BEATING OF MAGIC THICKNESSES IN A QUANTUM-CONFINED METAL FILM
Solution key

QUESTION

A flat metal film of N atomic layers has an energy per area that oscillates with N as cos(2k_F d N + φ). Here k_F is the Fermi wavenumber, d the layer spacing and φ a constant phase.

(a) Find which thicknesses are stable against splitting into neighbouring thicknesses.
(b) Show that the preference for even or odd N reverses every π/|δ| layers, where δ is the difference between 2k_F d and the nearest odd multiple of π.
(c) Find the gap between preferred thicknesses at a reversal.
(d) Find how a strain in the film plane changes 2k_F d for an fcc (111) film of free electrons.
(e) Evaluate the reversal length for a strained Pb(111) film on Si(111).

PREMISES AND CONVENTIONS

P1. The energy per area is

E(N) = E₀ + E₁N + A cos(θN + φ), with θ = 2k_F d and A > 0.   (1)

E₀, E₁, A, θ and φ do not depend on N. A uniform strain energy is the same for each layer, so it is contained in E₁.

P2. A film of N layers may split into equal areas of N + 1 and N − 1 layers. This conserves the number of atoms. The energy of the step edges is left out of the criterion.

P3. θ = (2m + 1)π + δ, with m an integer and 0 < |δ| < π/3. The sign of δ is kept: it is negative when θ lies below the odd multiple of π.

Angles are in radians. A thickness N ≥ 2 is called preferred if the split costs energy, and unfavoured if the split releases energy.

SOLUTION

(a) Stability of a thickness

The energy cost of the split, per area, is

Δ(N) = ½[E(N + 1) + E(N − 1)] − E(N).   (2)

The terms E₀ and E₁N cancel, because the mean of N + 1 and N − 1 is N. For the cosine, the addition theorem gives

cos(θN + φ + θ) + cos(θN + φ − θ) = 2 cos θ cos(θN + φ).

Therefore

Δ(N) = −A(1 − cos θ) cos(θN + φ).   (3)

Now insert P3. Since (2m + 1)N has the same parity as N,

cos(θN + φ) = cos[(2m + 1)πN + δN + φ] = (−1)^N cos(δN + φ).   (4)

Likewise cos θ = −cos δ. Equation (3) becomes

Δ(N) = −A(1 + cos δ)(−1)^N cos(δN + φ).   (5)

The factor A(1 + cos δ) is positive, because |δ| < π/3. The sign of Δ(N) is thus the sign of (−1)^N P(N), where

P(x) = −cos(δx + φ).   (6)

If P(N) > 0, an even N is preferred and an odd N is unfavoured. If P(N) < 0, the roles are exchanged. If P(N) = 0, the split costs nothing and N is marginal.

(b) Reversal of the even-odd preference

Treat x in equation (6) as a continuous variable. P(x) changes sign where δx + φ is an odd multiple of π/2:

x_j = [(j + ½)π − φ]/δ, with j an integer.   (7)

Neighbouring zeros are separated by

L = |x_(j+1) − x_j| = π/|δ|.   (8)

Between two neighbouring zeros P has one sign, so one parity is preferred throughout. P3 gives L > 3, and an open interval longer than 3 contains at least three consecutive integers N, N + 1, N + 2. The first and third have the same parity and the same sign of Δ, and the middle one has the opposite sign. Preferred thicknesses within the interval therefore follow each other in steps of two layers.

On crossing a zero, P changes sign and the preferred parity changes. This is the even-odd reversal, and its spacing is L. The original parity returns after two reversals, so the full beat period is 2L = 2π/|δ|.

L need not be an integer, whereas N is one. Count a marginal integer with the interval to its right. An interval of length L then contains either the largest integer not above L or the smallest integer not below L. A run of J successive intervals has length JL and contains between JL − 1 and JL + 1 integers. Division by J shows that the mean number of layers per interval differs from L by at most 1/J, and it tends to L as J grows. Equation (8) is thus the mean distance between reversals in whole layers.

(c) Gap at a reversal

Let a zero x_j lie between the integers M and M + 1. From M to M + 1 the factor (−1)^N changes sign, and so does P. Their product keeps its sign, so Δ(M) and Δ(M + 1) have the same sign. Two cases follow.

Case 1: both are positive. M and M + 1 are both preferred, and the gap is one layer.

Case 2: both are negative. M and M + 1 are both unfavoured. Since L > 3, M − 1 lies in the same interval as M, and M + 2 in the same interval as M + 1. Hence M − 1 and M + 2 are preferred, and the gap is three layers.

A reversal therefore appears in the list of preferred thicknesses as a step of one or three layers in place of two.

(d) Effect of strain on θ

Further premises are needed for this part.

P4. The film is an fcc crystal with its (111) planes parallel to the surface. The substrate imposes an assumed equal strain e along all directions in the plane. The film surface is free, so the stress on the (111) plane vanishes. Linear elasticity applies.

P5. The electrons are free, with an assumed number Z per atom. Their Fermi surface is a sphere, and k_F has the value of a bulk crystal with the same strain.

Layer spacing. Let f be the strain along the unit normal n = (1, 1, 1)/√3. In the cubic axes each diagonal component of the strain tensor is (2e + f)/3, and each off-diagonal component is (f − e)/3. Hooke's law for a cubic crystal gives

each diagonal stress = (C11 + 2C12)(2e + f)/3,
each off-diagonal stress = 2C44(f − e)/3.

The force per area on the (111) plane is the stress tensor applied to n. Each row of the tensor has one diagonal and two off-diagonal entries, so this force is parallel to n and has the size

σ = (C11 + 2C12)(2e + f)/3 + 4C44(f − e)/3.   (9)

Setting σ = 0 gives

f = −ρe, with ρ = 2(C11 + 2C12 − 2C44)/(C11 + 2C12 + 4C44).   (10)

Fermi wavenumber. Let s be the area per atom in one layer. The volume per atom is sd, and the electron density is Z/(sd). With two spin states, the filled sphere holds

2 · (4πk_F³/3)/(2π)³ = k_F³/(3π²)

electrons per volume. Hence k_F = [3π²Z/(sd)]^(1/3), and

θ = 2k_F d = 2(3π²Z d²/s)^(1/3).   (11)

Unstrained value. For a cubic lattice constant a, the spacing is d = a/√3 and the volume per atom is a³/4. Thus s = √3a²/4 and d²/s = 4/(3√3). The lattice constant cancels:

θ₀ = 2(4π²Z/√3)^(1/3).   (12)

Strained value. The strain multiplies d by 1 + f and s by (1 + e)². Equation (11) gives

θ = θ₀[(1 + f)/(1 + e)]^(2/3).   (13)

The exponent contains both effects of the strain: the changed spacing and the changed electron density.

(e) Numerical illustration: strained Pb(111) on Si(111)

The compiled room-temperature values listed by D. N. Blaschke for fcc Pb are C11 = 49.66 GPa, C12 = 42.31 GPa and C44 = 14.98 GPa. The model parameters are assumed: Z = 4 free electrons per atom, in-plane strain e = −1 % and phase φ = 0. The results below are those of this model film.

Step 1. Equation (10) gives ρ = 1.07. The layer spacing changes by f = 1.07 %: compression in the plane increases the spacing.

Step 2. Equation (12) gives θ₀ = 9.002, and equation (13) gives θ = 9.127.

Step 3. The nearest odd multiple of π is 3π = 9.425. Hence δ = θ − 3π = −0.298, which satisfies P3.

Step 4. The reversal length is

L = π/|δ| = 10.5 layers.

Without strain the same formulas give δ = −0.423 and L = 7.42 layers. The strain brings θ closer to 3π and lengthens the beat.

The plot below shows the reversal length L against the in-plane strain e, with Z = 4 and the elastic constants held fixed. Compression (e < 0) lengthens L ever more steeply as θ approaches 3π, while tension shortens it. The vertical line marks the film considered here, with e = −1 %.

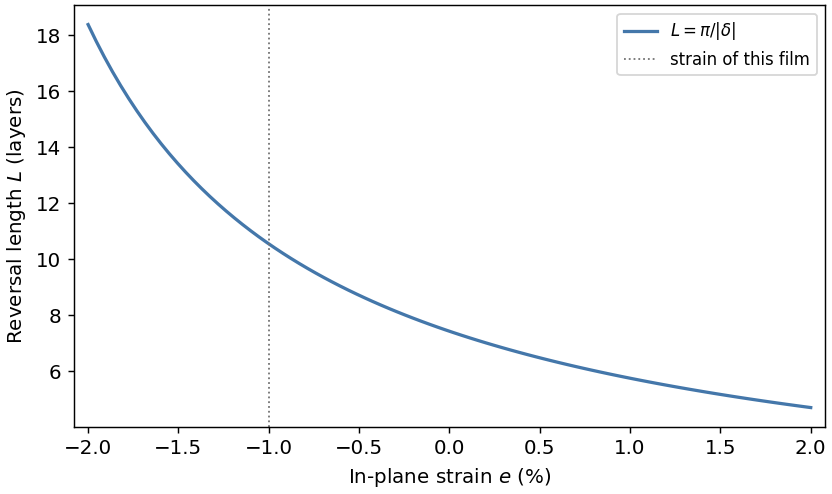

Step 5. Equation (7) places the first three reversals at x = 5.27, 15.8 and 26.4. The cost of splitting on both sides of the first two, from equation (5), is:

N  |  Δ(N)/A  |  state
4  |  −0.724  |  unfavoured
5  |  0.158  |  preferred
6  |  0.421  |  preferred
7  |  −0.963  |  unfavoured
14  |  1.01  |  preferred
15  |  −0.471  |  unfavoured
16  |  −0.107  |  unfavoured
17  |  0.676  |  preferred

For N from 2 to 26 the preferred thicknesses are:

odd N from 3 to 5;
even N from 6 to 14;
odd N from 17 to 25.

The first reversal is a step of one layer and the second a step of three layers, as in the two cases of part (c). The two complete intervals between the three reversals contain 10 and 11 layers, the two integers on either side of L.

RESULT AND RANGE OF VALIDITY

Between reversals, preferred thicknesses follow each other in steps of two layers, and the preferred parity reverses with the mean spacing π/|δ|. This holds under P1 to P3. The dependence of δ on strain also uses P4 and P5.

If A in equation (1) is replaced by a positive function A(N), equation (4) still holds. The oscillating part of the energy then has the sign of (−1)^N cos(δN + φ), and its even-odd pattern reverses at the same x_j. The stability cost in equation (5) was derived for constant A.